Mobility overestimation by a gated contact

A gated contact is a contact whose resistance depends on the gate voltage. In a transistor with such contacts the gate acts on the current in two ways: it adds carriers to the channel, and it changes the resistance in series with the channel. The transconductance contains both effects, while the usual mobility formula assigns all of it to the channel. This page derives the condition under which that formula returns more than the true mobility, and applies it to a staggered thin-film transistor with a thick access region.

1. Conventions and premises

The transistor has an n-type channel of width W and length L, and a gate capacitance per unit area C_i. The source electrode is at zero potential, the drain electrode at V_D and the gate at V_G. The threshold voltage of the channel itself is V_T, and the overdrive is

V = V_G − V_T.

We consider V > 0. For a p-type channel the same equations hold after the signs of all potentials and currents are reversed. The true mobility of the channel is μ, and we abbreviate

b = W μ C_i / L.

The premises are the following.

P1. The device is in a steady state and no current flows through the gate. The same current I_D therefore passes through the source contact, the channel and the drain contact.

P2. The channel obeys the gradual-channel approximation. Where its local potential is φ, it holds a mobile charge of magnitude C_i(V − φ) per unit area, and this charge moves by drift with mobility μ. The quantities μ, C_i and V_T depend neither on position nor on bias.

P3. At small bias the source and drain contacts act as linear resistances in series with the channel. Their sum R_c(V) is positive, is a continuously differentiable function of V, and does not depend on L.

P4. The drain bias is small. The current is a smooth function of V_G and V_D, and is taken to first order in V_D.

Throughout, R_c means the resistance of both contacts together, and V is measured from the threshold of the channel, not from an intercept read off the transfer curve. Section 6 gives the difference between the two.

2. The conductance at the terminals

Let y run along the channel from its source end to its drain end. By P2 the magnitude of the drift current is the width times the sheet charge times the mobility times the field:

I_D = W μ C_i (V − φ) dφ/dy.

By P1 the left side does not depend on y. Integrate from y = 0, where the potential is φ_s, to y = L, where it is φ_d, and divide by L:

I_D = b (φ_d − φ_s) [V − (φ_s + φ_d)/2].   (1)

Both φ_s and φ_d lie between 0 and V_D. The second term in the square bracket is thus at most V_D, and it enters the current at second order in V_D. By P4 we drop it. The channel is then a linear resistor with

R_ch = (φ_d − φ_s)/I_D = 1/(bV).   (2)

By P3 the voltage drops across the contacts and the channel add, so V_D = I_D (R_ch + R_c). The conductance G = I_D/V_D seen at the terminals is

G = 1/(R_ch + R_c) = bV/(1 + bV R_c).   (3)

3. The transconductance mobility

The transconductance is g_m = ∂I_D/∂V_G at fixed V_D. Since V_T is constant, a derivative with respect to V_G equals one with respect to V, and g_m = V_D dG/dV. The transconductance mobility, or apparent mobility, is defined by

μ_app = L g_m/(W C_i V_D) = (μ/b) dG/dV.   (4)

For vanishing contact resistance G = bV, and (4) returns μ. For the actual device we differentiate (3) by the quotient rule. The numerator bV has the derivative b. The denominator has the derivative bR_c + bV dR_c/dV. Hence

dG/dV = [b(1 + bV R_c) − bV(bR_c + bV dR_c/dV)]/(1 + bV R_c)².

The two terms b²V R_c in the numerator cancel. Inserting what remains into (4) gives

μ_app = μ (1 − bV² dR_c/dV)/(1 + bV R_c)².   (5)

Two dimensionless quantities put this in a shorter form:

r = R_c/R_ch = bV R_c,

n = −d ln R_c/d ln V = −(V/R_c) dR_c/dV.   (6)

The ratio r says how large the contact resistance is compared with the channel resistance. The exponent n says how steeply it falls: it is the negative of the local slope of R_c against V on a double logarithmic plot. Both are functions of V, and no power law is implied. Their product is n r = −bV² dR_c/dV, so (5) becomes

μ_app/μ = (1 + n r)/(1 + r)².   (7)

The denominator exceeds 1 and lowers the apparent mobility. The term n r raises it whenever the contact resistance falls with increasing gate voltage.

4. The criterion

Subtract 1 from (7) and use (1 + r)² = 1 + 2r + r²:

μ_app/μ − 1 = r (n − 2 − r)/(1 + r)².   (8)

By P3, r is positive, so the right side has the sign of n − 2 − r. Under P1 to P4, therefore, μ_app > μ if and only if

−d ln R_c/d ln V > 2 + bV R_c.   (9)

This is the criterion for overestimation. When its two sides are equal, μ_app = μ although the contact resistance is not zero. When the left side is the smaller one, μ_app < μ.

Three consequences follow directly. A constant contact resistance has n = 0 and gives μ_app = μ/(1 + r)², an underestimate. A contact resistance proportional to 1/V has n = 1 and a constant r; it gives a straight transfer curve with μ_app = μ/(1 + r), so straightness does not prove that the contacts are without effect. Finally, a contact with n ≤ 2 cannot produce an overestimate, whatever the size of its resistance.

The two terms on the right of (9) can be traced through the conductance that the contacts take away, D = bV − G. By (4), dD/dV = b(1 − μ_app/μ), so the mobility is overestimated where this deficit shrinks with rising V. From (3), D = b²V²R_c/(1 + bV R_c), and its reciprocal is

1/D = 1/(b²V²R_c) + 1/(bV).

The first term has the logarithmic slope n − 2 and the second has the slope −1. The first term is also 1/r times the second. Therefore

d(1/D)/d ln V = (n − 2 − r)/(bV r).

The 2 in (9) is the steepness that R_c needs to offset the factor V² in the first term. The further amount r is what it needs to offset the decline of the second term.

5. How large the overestimate can be

Regard (7) as a function of r at a fixed exponent n > 2. Its derivative is

∂(μ_app/μ)/∂r = [n(1 + r) − 2(1 + n r)]/(1 + r)³ = (n − 2 − n r)/(1 + r)³.

This is positive for r < 1 − 2/n and negative for larger r, so the maximum lies at r = 1 − 2/n. There 1 + n r = n − 1 and 1 + r = 2(n − 1)/n, which gives the bound

μ_app/μ ≤ n²/[4(n − 1)]   for n > 2.   (10)

For a given n, the overestimate is thus largest when the contact resistance is the fraction 1 − 2/n of the channel resistance.

To reach μ_app = κμ with κ > 1, the exponent must satisfy n > 2 and, by (10), n² − 4κn + 4κ ≥ 0. At n = 2 this quadratic equals 4(1 − κ), which is negative, so 2 lies between its roots. The exponent must then be at least the larger root:

n ≥ 2κ + 2√(κ(κ − 1)).   (11)

An apparent mobility of twice the true one requires n ≥ 6.83.

6. The average of the apparent mobility and the apparent threshold

Equation (3) gives 0 < G < bV, so G tends to zero as V does. Integrating (4) from threshold to an overdrive V and dividing by V yields

(1/V) ∫₀^V μ_app(V′) dV′ = μG/(bV) = μ/(1 + r).   (12)

The average of the apparent mobility from threshold upward is smaller than μ. An interval of overestimation must therefore be preceded by an interval of underestimation. Where the transfer curve is too steep, it is recovering current that the contacts withheld at lower overdrive, and it stays below the line bV throughout.

The same curve shifts the extrapolated threshold. Where dG/dV > 0, the tangent to G at the overdrive V reaches zero at the overdrive ΔV_T = V − G/(dG/dV). From (3), G = bV/(1 + r), and from (4) and (7), dG/dV = b(1 + n r)/(1 + r)². Their quotient is V(1 + r)/(1 + n r), so

ΔV_T = V r (n − 1)/(1 + n r).   (13)

The extrapolated threshold is V_T + ΔV_T. Criterion (9) implies n > 1, so an overestimated mobility comes with an extrapolated threshold that lies above the true one.

7. Channel length, and recovering the true mobility

By P3, a change of L leaves R_c and n unchanged. Define ℓ = W μ C_i V R_c, the length of channel that has the same resistance as the two contacts. Then r = ℓ/L, and (8) reads

μ_app/μ − 1 = ℓ [(n − 2)L − ℓ]/(L + ℓ)².   (14)

For n > 2 the mobility is overestimated in channels longer than ℓ/(n − 2) and underestimated in shorter ones. As L grows without bound, the relative error tends to zero from above as (n − 2)ℓ/L. With the same contacts and at the same overdrive, the error can thus have either sign, depending on the length.

Two lengths suffice to remove the contact resistance. Take two devices that differ in nothing but their lengths L₁ and L₂, with conductances G₁ and G₂ at the same gate voltage. By (2) and (3), R_c cancels in the difference of their resistances:

1/G₂ − 1/G₁ = (L₂ − L₁)/(W μ C_i V).

Solving for μV gives

Y ≡ (L₂ − L₁)/[W C_i (1/G₂ − 1/G₁)] = μ (V_G − V_T).   (15)

The quantity Y is built from terminal conductances, dimensions and C_i. Plotted against V_G it is a straight line with slope μ and zero V_T, for any function R_c(V). With μ and V_T known, R_c = 1/G − 1/(bV) follows, and both sides of (9) can be evaluated.

8. A staggered contact with a thick access region

In a staggered transistor the gate dielectric lies on one face of the semiconductor film and the source and drain electrodes lie on the other. The conducting sheet forms at the dielectric. To reach it, the current has to cross the film beneath each electrode. This part of the film, of thickness t, is the access region. We add one premise.

P5. The two contacts are identical. Each electrode is an equipotential and overlaps the gated sheet over a length L_ov, at whose far end the sheet stops. Under the electrode the sheet has the same sheet resistance as in the channel, R_sh = 1/(μ C_i V). The access region conducts perpendicular to the film and not along it. Together with the metal interface it has a resistance ρ(V) for unit area (in Ω cm²).

Let ξ be the distance from the channel edge into the source overlap, φ(ξ) the potential of the sheet relative to the electrode, and J(ξ) the current in the sheet toward larger ξ. Ohm's law along the sheet and conservation of current give

J = −(W/R_sh) dφ/dξ,   dJ/dξ = −Wφ/ρ.

Eliminating J gives d²φ/dξ² = φ/L_T², with the transfer length L_T = √(ρ/R_sh). No current leaves the far end of the sheet, so dφ/dξ = 0 at ξ = L_ov. With x = L_ov/L_T the solution is

φ(ξ) = φ(0) cosh[(L_ov − ξ)/L_T]/cosh x.

The current at the channel edge is J(0) = W φ(0) tanh x/(R_sh L_T), and the resistance of one contact is φ(0)/J(0). Doubling this for the two contacts, and dividing by R_ch = R_sh L/W to obtain r, we find

R_c = (2/W) √(R_sh ρ) coth x,   r = (2L_T/L) coth x.   (16)

To find n, define the exponent of the vertical resistance, m = −d ln ρ/d ln V. Since R_sh is proportional to 1/V, the factor √(R_sh ρ) has the logarithmic slope −(1 + m)/2, and x = L_ov √(R_sh/ρ) has the logarithmic slope (m − 1)/2. Furthermore

d ln(coth x)/d ln x = −x/(sinh x cosh x) = −s,   where s = 2x/sinh 2x.

Because sinh 2x > 2x for x > 0, s lies between 0 and 1. The chain rule applied to (16) gives n = (1 + m)/2 + s(m − 1)/2, or

n = [(1 + s) m + (1 − s)]/2.   (17)

The exponent of the contact is a weighted mean of m and 1. Inserting (17) into (9) and solving for m turns the criterion into

m > (3 + s + 2r)/(1 + s).   (18)

For a short overlap, s → 1, this becomes m > 2 + r. For a long overlap, s → 0, it becomes m > 3 + 2r. Since (3 + s)/(1 + s) exceeds 2 for s < 1, m > 2 is necessary at any overlap.

If the vertical resistance does not depend on the gate voltage, m = 0 and n = (1 − s)/2, which is less than 1/2. Such a contact is still gated, through R_sh, but it cannot cause an overestimate however thick the access region is. The vertical resistance itself has to fall with V.

We therefore assume a model law in which an ohmic access region of resistivity ϱ_f lies in series with an interface whose resistance the gate lowers exponentially:

ρ(V) = ρ_a + ρ₀ exp(−V/V₀),   ρ_a = ϱ_f t.   (19)

Here ρ₀ and V₀ are positive constants. With u = V/V₀, differentiation gives

m = u ρ₀ exp(−u)/[ρ_a + ρ₀ exp(−u)].   (20)

The necessary condition m > 2 is then equivalent to ρ₀ (u − 2) exp(−u) > 2ρ_a. The left side is not positive for u ≤ 2, reaches its maximum ρ₀ exp(−3) at u = 3, and tends to zero for large u. In this model any overestimate is therefore confined to a bounded range of overdrive in which u > 2. It is absent at every overdrive if the access region is so thick that ρ_a ≥ (ρ₀/2) exp(−3).

9. Numerical illustration

Consider a model staggered thin-film transistor with a thick oxide-semiconductor film, obeying P1 to P5 and (19). All of the following parameters are assumed, and the results are those of the model, not of a particular material.

True mobility: μ = 10 cm²/(V s)
Gate capacitance: C_i = 50 nF/cm²
Channel width and length: W = 100 μm, L = 20 μm
Overlap of each electrode: L_ov = 5 μm
Access region: t = 100 nm, ϱ_f = 500 Ω cm
Interface: ρ₀ = 100 Ω cm², V₀ = 1 V

These give b = 2.50 μA/V² and ρ_a = 0.00500 Ω cm². In the table, r comes from (16), m from (20), n from (17) and the mobility ratio from (7).

V (V)    r       m       n       2 + r    μ_app/μ
2        27.2    2.00    1.99    29.2     0.069
4        7.51    3.99    3.92    9.51     0.421
6        1.68    5.88    5.42    3.68     1.406
8        0.46    6.96    5.18    2.46     1.586
10       0.22    4.76    3.06    2.22     1.124
15       0.20    0.09    0.52    2.20     0.770

The ratio exceeds 1 in the third, fourth and fifth rows, which are the rows with n > 2 + r. The second row shows that n > 2 is not sufficient: the contact resistance falls steeply there, but it is too large compared with the channel resistance. In the last row r is smaller than 1, but the constant access resistance makes up most of ρ, and n is below 2. The two sides of (9) are equal at V = 5.24 V and at V = 10.7 V.

Between these two values the apparent mobility peaks at V = 7.16 V. There the transfer length is 5.43 μm, the channel resistance is 55.8 kΩ and the contact resistance is 41.8 kΩ. This gives r = 0.748 and n = 5.58, against the required 2 + r = 2.75. Equation (7) yields μ_app/μ = 1.694, within the bound 1.700 set by (10).

A tangent drawn at this steepest point of the transfer curve returns μ_app = 16.9 cm²/(V s) instead of 10 cm²/(V s). By (13) it also places the threshold 4.74 V too high. The average of the apparent mobility from threshold to this point is, by (12), 5.72 cm²/(V s), below the true value. With the same access region but ρ₀ = 0, the ratio μ_app/μ at this overdrive would be 0.829, so the overestimate is due to the gated interface term.

The overdrive V is varied in the plot of μ_app/μ from (7), with the device parameters held at the values listed above. The ratio exceeds 1 only between 5.24 V and 10.7 V, where n > 2 + r, and this interval is preceded by one of strong underestimation. The average from threshold, given by (12), stays below 1 throughout, and so does the ratio for the same access region with ρ₀ = 0.

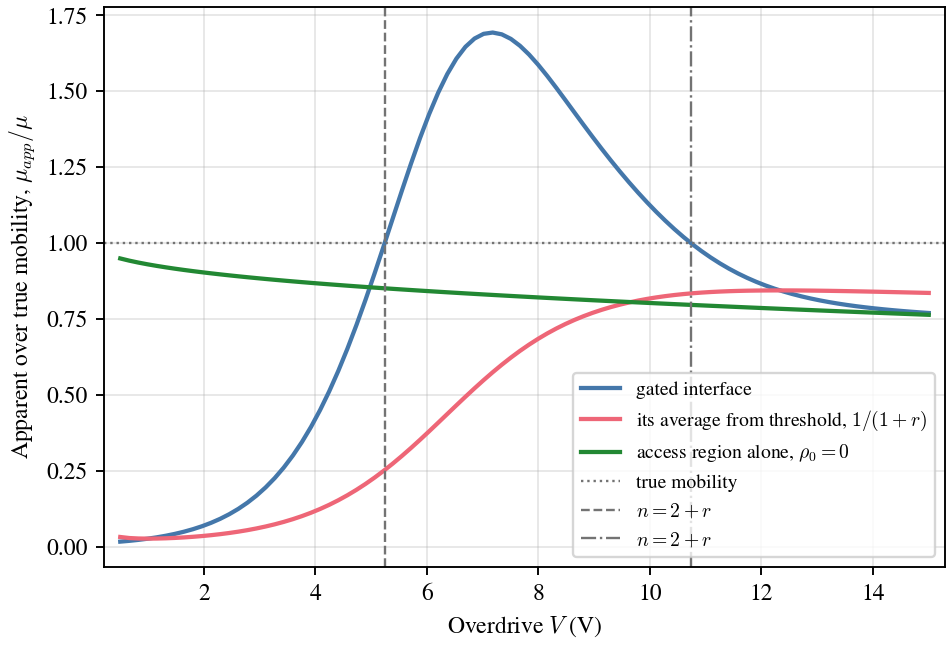

At the same overdrive ℓ = 15.0 μm, and by (14) the error changes sign at a channel length of 4.18 μm. The total resistance of the device is 97.62 kΩ, and that of a second device with L₂ = 40 μm is 153.5 kΩ. Inserted into (15), these two resistances give Y/V = 10 cm²/(V s), the true mobility of the model channel.